# The higher-level correction of Gn theory: how an atomisation energy responds

The G1 and G2 composite methods of the Gn family build the electronic energy of a species in two stages. They first add basis-set and correlation increments from separate calculations to a base energy; call this sum the raw energy $E^{\mathrm{raw}}$. They then add the higher-level correction (HLC), which is found by counting electrons:

$$E=E^{\mathrm{raw}}+E^{\mathrm{HLC}},\qquad E^{\mathrm{HLC}}=-A\,n_\beta-B\,n_\alpha . \tag{1}$$

Here $n_\alpha$ and $n_\beta$ are the numbers of valence electrons of the two spins, with $n_\alpha\ge n_\beta$. The results below rest on four premises.

- One set of $A$ and $B$ applies to atoms and molecules alike. We take the G2 values $A$ = 4.81 and $B$ = 0.19 millihartree as given. One millihartree, written $\mathrm{m}E_\mathrm{h}$, is 27.2 meV.
- Each species is in a specified state of total spin $S$ and is counted in its component $M_S=S$. Its number of unpaired electrons is defined as $u=n_\alpha-n_\beta=2S$, so a singlet, doublet, triplet and quintet have $u$ = 0, 1, 2 and 4.
- Hydrogen brings one valence electron, and carbon and silicon bring four each. A free electron is not counted and carries no correction.
- Reaction energies are electronic energies without zero-point motion. The symbol $\Delta$ means products minus reactants, weighted by the stoichiometric coefficients.

## The rule for a reaction

Let $N=n_\alpha+n_\beta$ be the number of valence electrons. Equation (1) is linear in the counts, so a reaction receives the contribution $-A\,\Delta n_\beta-B\,\Delta n_\alpha$. Substituting $\Delta n_\alpha=\Delta N-\Delta n_\beta$ gives

$$\Delta E^{\mathrm{HLC}}=-(A-B)\,\Delta n_\beta-B\,\Delta N . \tag{2}$$

If the reaction conserves valence electrons, the last term drops out. Since $n_\beta=(N-u)/2$, we then have $\Delta n_\beta=-\Delta u/2$, and

$$\Delta E^{\mathrm{HLC}}=-P\,\Delta n_\beta=\tfrac12 P\,\Delta u,\qquad P\equiv A-B . \tag{3}$$

The quantity $P$ is the price of breaking one electron pair. By equation (1), a pair lowers the energy by $A+B$, while two unpaired electrons lower it by $2B$. Breaking the pair therefore costs $A-B$, which for the G2 values is 4.62 $\mathrm{m}E_\mathrm{h}$, or 126 meV.

A reaction is called **isogyric** if it conserves both the valence electrons and the number of unpaired electrons, summed over the separate species. It then has $\Delta n_\beta=0$, and its HLC contribution vanishes for any $A$ and $B$.

## The baseline: atomisation of methane

Write X for carbon or silicon, so that $\mathrm{XH_4}$ stands for either of the process gases methane and silane. The table applies equation (1) to the states that we shall specify; it implies no ordering of their total energies.

| Species | State | $n_\alpha$ | $n_\beta$ | $E^{\mathrm{HLC}}$ ($\mathrm{m}E_\mathrm{h}$) |
|---|---|---|---|---|
| $\mathrm{XH_4}$ | singlet | 4 | 4 | -20.00 |
| $\mathrm{XH_3}$ | doublet | 4 | 3 | -15.19 |
| $\mathrm{XH_2}$ | singlet | 3 | 3 | -15.00 |
| $\mathrm{XH_2}$ | triplet | 4 | 2 | -10.38 |
| X | singlet | 2 | 2 | -10.00 |
| X | triplet | 3 | 1 | -5.38 |
| X | quintet | 4 | 0 | -0.76 |
| $\mathrm{X^+}$ | doublet | 2 | 1 | -5.19 |
| $\mathrm{H_2}$ | singlet | 1 | 1 | -5.00 |
| H | doublet | 1 | 0 | -0.19 |

The baseline reaction is

$$\mathrm{CH_4}\rightarrow\mathrm{C\,(triplet)}+4\,\mathrm{H}.$$

Its reaction energy is the atomisation energy $D=D^{\mathrm{raw}}+D^{\mathrm{HLC}}$. The molecule has four valence pairs, and one pair survives in the triplet atom. Thus $\Delta n_\beta=-3$, although four bonds are broken, and

$$D^{\mathrm{HLC}}=3P=3(A-B). \tag{4}$$

Summing the table entries gives the same result, 13.86 $\mathrm{m}E_\mathrm{h}$. This is 0.377 eV per molecule, or 36.4 kJ/mol. The sign is positive, so the correction binds the molecule more strongly.

## The question

What are the sign and size of the response to each of the following changes, made one at a time?

1. $A$, $B$ or both are raised by $\delta$ = 0.5 $\mathrm{m}E_\mathrm{h}$.
2. Carbon is replaced by silicon, or the core electrons are included in the count.
3. The atom X is left in another spin state.
4. The reaction takes another channel.
5. The atom X leaves as a positive ion.
6. $A$ and $B$ are fixed by the G1 construction, and one raw energy then shifts.
7. The temperature of the dissociation equilibrium is doubled.

Where a change alters the species, it can alter the raw reaction energy too. The predictions for changes 2 to 5 concern the HLC contribution.

## Change 1: larger parameters

**Reasoning.** Raising $A$ lowers each species in proportion to its $\beta$ electrons. The molecule has four and the fragments have one, so the molecule drops further and $D$ rises by $3\delta$. Raising $B$ acts on the $\alpha$ electrons, of which the molecule has four and the fragments seven, so $D$ falls by $3\delta$. Raising both lowers each side by $8\delta$ and leaves $D$ unchanged.

**Calculation.** We recompute equation (1) for each species and take the difference.

| Parameter raised | $D^{\mathrm{HLC}}$ ($\mathrm{m}E_\mathrm{h}$) | Change in $D$ ($\mathrm{m}E_\mathrm{h}$) |
|---|---|---|
| $A$ | 15.36 | +1.50 |
| $B$ | 12.36 | -1.50 |
| both | 13.86 | 0 |

Equal absolute changes of the two parameters have equal and opposite effects. For equal percentage changes, the effect of $A$ is larger in magnitude by the factor $A/B$ = 25.3.

## Change 2: silane, and counting the core

**Reasoning.** Silicon brings as many valence electrons as carbon. With the same spin states the counts are the same, so the response is zero. Including $k$ closed core pairs adds $k$ to both $n_\alpha$ and $n_\beta$, in the molecule and in the atom. At fixed $A$ and $B$, each side drops by $k(A+B)$, and the response is again zero.

**Calculation.** With valence counting, $\mathrm{SiH_4}\rightarrow\mathrm{Si\,(triplet)}+4\,\mathrm{H}$ receives 13.86 $\mathrm{m}E_\mathrm{h}$. Counting the five core pairs of silicon changes the correction of silane to -45.00 $\mathrm{m}E_\mathrm{h}$ and that of the atom to -30.38 $\mathrm{m}E_\mathrm{h}$. With the four hydrogen atoms included, the contribution is still 13.86 $\mathrm{m}E_\mathrm{h}$.

The difference between the atomisation energies of methane and silane is therefore independent of $A$ and $B$. It is the energy of the isogyric exchange $\mathrm{CH_4+Si\rightarrow SiH_4+C}$, with both atoms in triplet states.

## Change 3: another spin state of the atom

**Reasoning.** A quintet atom keeps no valence pair, so four pairs are broken and the contribution rises by $P$. A singlet atom keeps two pairs, so two are broken and the contribution falls by $P$. Either change is one third of the baseline contribution.

**Calculation.** The table gives 18.48 $\mathrm{m}E_\mathrm{h}$ for the quintet and 9.24 $\mathrm{m}E_\mathrm{h}$ for the singlet. These equal $4P$ and $2P$.

The same count applies to $\mathrm{XH_2}$, whose singlet has one more pair than its triplet. The correction lowers the singlet relative to the triplet by 126 meV. If the raw energies place the triplet lower by less than this amount, the correction reverses the order of the two states.

## Change 4: another reaction channel

**Reasoning.** Each $\mathrm{H_2}$ formed from two hydrogen atoms restores one pair and removes $P$ from the contribution. Releasing the hydrogen as two molecules should cut $3P$ to $P$. Supplying two more hydrogen atoms and forming a third molecule should cut it to zero. A partial dissociation should likewise receive $P$ for each pair lost on balance.

**Calculation.** The last column is summed from the species table and agrees with equation (3) in each row.

| Reaction | $\Delta n_\beta$ | $\Delta u$ | $\Delta E^{\mathrm{HLC}}$ ($\mathrm{m}E_\mathrm{h}$) |
|---|---|---|---|
| $\mathrm{XH_4\rightarrow X\,(triplet)+4\,H}$ | −3 | 6 | 13.86 |
| $\mathrm{XH_4\rightarrow X\,(triplet)+2\,H_2}$ | −1 | 2 | 4.62 |
| $\mathrm{XH_4+2\,H\rightarrow X\,(triplet)+3\,H_2}$ | 0 | 0 | 0 |
| $\mathrm{XH_4\rightarrow XH_3+H}$ | −1 | 2 | 4.62 |
| $\mathrm{XH_4+H\rightarrow XH_3+H_2}$ | 0 | 0 | 0 |
| $\mathrm{XH_4\rightarrow XH_2\,(singlet)+H_2}$ | 0 | 0 | 0 |
| $\mathrm{XH_4\rightarrow XH_2\,(triplet)+H_2}$ | −1 | 2 | 4.62 |

In a silane reaction set, raising $A$ by $\delta$ thus raises the energy of $\mathrm{SiH_4\rightarrow SiH_3+H}$ by $\delta$. It leaves the energy of hydrogen abstraction by H unchanged, although both reactions break one Si–H bond.

## Change 5: an ionised product

**Reasoning.** In $\mathrm{XH_4\rightarrow X^++4\,H}+e^-$, one electron leaves the count, so equation (2) replaces equation (3). Going from the triplet atom to the doublet ion removes an unpaired $\alpha$ electron. The products lose its stabilisation $B$, so the contribution should rise by $B$.

**Calculation.** With $\Delta n_\beta=-3$ and $\Delta N=-1$, equation (2) gives $3P+B$. The table sum is 14.05 $\mathrm{m}E_\mathrm{h}$, which is 0.19 $\mathrm{m}E_\mathrm{h}$ above the baseline. Raising both parameters by $\delta$ now raises the reaction energy by $\delta$, because $B$ appears outside the difference $A-B$.

## Change 6: the G1 construction

Let $E^{\mathrm{ref}}$ be the ground-state eigenvalue of the nonrelativistic Hamiltonian with clamped nuclei, taken for $\mathrm{H_2}$ at its equilibrium distance. Define the raw errors

$$\varepsilon_1=E^{\mathrm{raw}}(\mathrm H)-E^{\mathrm{ref}}(\mathrm H),\qquad \varepsilon_2=E^{\mathrm{raw}}(\mathrm{H_2})-E^{\mathrm{ref}}(\mathrm{H_2}).$$

The G1 construction chooses the parameters so that the correction removes both errors. The atom receives $-B$ and the molecule receives $-(A+B)$, so

$$B=\varepsilon_1,\qquad A+B=\varepsilon_2,\qquad A=\varepsilon_2-\varepsilon_1 . \tag{5}$$

The G2 values used so far are not assumed to satisfy these conditions. With $D_{\mathrm{H_2}}=2E(\mathrm H)-E(\mathrm{H_2})$, equation (5) gives

$$P=\varepsilon_2-2\varepsilon_1=D^{\mathrm{ref}}_{\mathrm{H_2}}-D^{\mathrm{raw}}_{\mathrm{H_2}} . \tag{6}$$

**Reasoning.** By equation (6), each broken pair is credited with the amount by which the raw calculation underbinds $\mathrm{H_2}$. The contribution exceeds the baseline if this amount exceeds the G2 value of $P$.

Now raise one raw energy by $\delta$, hold the others fixed, and apply equation (5) again.

- Raising $\mathrm{H_2}$ increases $P$ by $\delta$. The energy $D$ should rise by $3\delta$, although $\mathrm{H_2}$ takes no part in the atomisation.
- Raising H decreases $P$ by $2\delta$ and the contribution by $6\delta$. The four product atoms add $4\delta$ to the raw energy difference, so $D$ should fall by $2\delta$.
- Raising $\mathrm{XH_4}$ leaves the parameters untouched, so $D$ should fall by $\delta$.

**Calculation.** Take a model calculation with the assumed errors $\varepsilon_1$ = 0.2 and $\varepsilon_2$ = 6.0 $\mathrm{m}E_\mathrm{h}$. For this model, $A$ = 5.80, $B$ = 0.20 and $P$ = 5.60 $\mathrm{m}E_\mathrm{h}$. Its contribution to $D$ is 16.80 $\mathrm{m}E_\mathrm{h}$, which is 2.94 $\mathrm{m}E_\mathrm{h}$ above the baseline. The three shifts give the following changes, in $\mathrm{m}E_\mathrm{h}$.

| Raw energy raised | Change in $D^{\mathrm{raw}}$ | Change in $D^{\mathrm{HLC}}$ | Change in $D$ |
|---|---|---|---|
| $\mathrm{H_2}$ | 0 | +1.50 | +1.50 |
| H | +2.00 | -3.00 | -1.00 |
| $\mathrm{XH_4}$ | -0.50 | 0 | -0.50 |

To obtain all three slopes at once, insert equation (6) into equation (4) and add $D^{\mathrm{raw}}=E^{\mathrm{raw}}(\mathrm X)+4E^{\mathrm{raw}}(\mathrm H)-E^{\mathrm{raw}}(\mathrm{XH_4})$:

$$D=\left[E^{\mathrm{raw}}(\mathrm X)+3E^{\mathrm{raw}}(\mathrm{H_2})-E^{\mathrm{raw}}(\mathrm{XH_4})-2E^{\mathrm{raw}}(\mathrm H)\right]+3D^{\mathrm{ref}}_{\mathrm{H_2}} . \tag{7}$$

The bracket is the raw energy of the isogyric reaction $\mathrm{XH_4+2\,H\rightarrow X+3\,H_2}$, and its coefficients are the slopes $+3$, $-2$ and $-1$ predicted above. The G1 construction is thus equivalent to computing this reaction without correction and then dissociating the three hydrogen molecules with their reference energy.

An error in the raw energy of $\mathrm{XH_4}$ enters the bracket in full. A vanishing HLC contribution therefore does not imply a vanishing error in an isogyric reaction energy.

## Change 7: a higher temperature

**Reasoning.** Assume ideal gases, with each species confined to its specified spin state. The correction does not depend on geometry, so it shifts all levels of a species equally. It multiplies that species' partition function by $\exp(-E^{\mathrm{HLC}}/k_\mathrm{B}T)$, where $k_\mathrm{B}$ is Boltzmann's constant and $T$ the temperature.

The equilibrium constant $K$ is proportional to the product of the partition functions, taken from a common energy zero and raised to their signed stoichiometric coefficients. The correction therefore multiplies $K$ by

$$f=\frac{K}{K^{\mathrm{raw}}}=\exp\!\left(-\frac{\Delta E^{\mathrm{HLC}}}{k_\mathrm{B}T}\right). \tag{8}$$

For atomisation the contribution is positive, so $f<1$. Doubling $T$ halves the exponent and should raise $f$ to its square root. For an isogyric reaction, $f=1$ at both temperatures.

**Calculation.** We return to the G2 values.

| Reaction | $f$ at 600 K | $f$ at 1200 K |
|---|---|---|
| $\mathrm{XH_4\rightarrow X\,(triplet)+4\,H}$ | 6.79 × 10⁻⁴ | 0.0261 |
| $\mathrm{XH_4\rightarrow XH_3+H}$ | 0.0879 | 0.296 |
| $\mathrm{XH_4\rightarrow XH_2\,(singlet)+H_2}$ | 1 | 1 |

Raising $A$ by $\delta$, as in change 1, multiplies the atomisation constant by a further factor $\exp(-3\delta/k_\mathrm{B}T)$. This factor is 0.454 at 600 K and 0.674 at 1200 K, while the equilibrium constants of the isogyric channels stay unchanged.

Equal gaps separate the curves of $f$ against $T$ on a logarithmic scale, because each broken pair multiplies $f$ by the same factor $\exp(-P/k_\mathrm{B}T)$. The curves follow equation (8) for five dissociations of $\mathrm{XH_4}$ that break from zero to four pairs, with $A$ = 4.81 and $B$ = 0.19 $\mathrm{m}E_\mathrm{h}$ held fixed. The gaps halve between 600 K and 1200 K, while the isogyric channel stays at $f=1$.

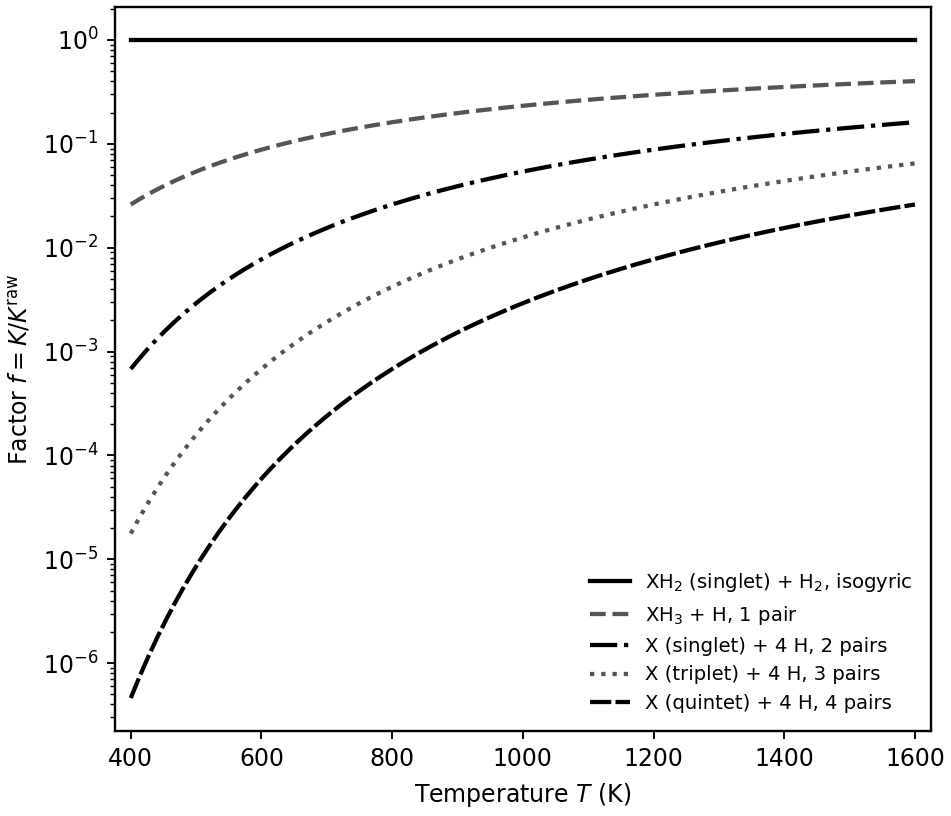

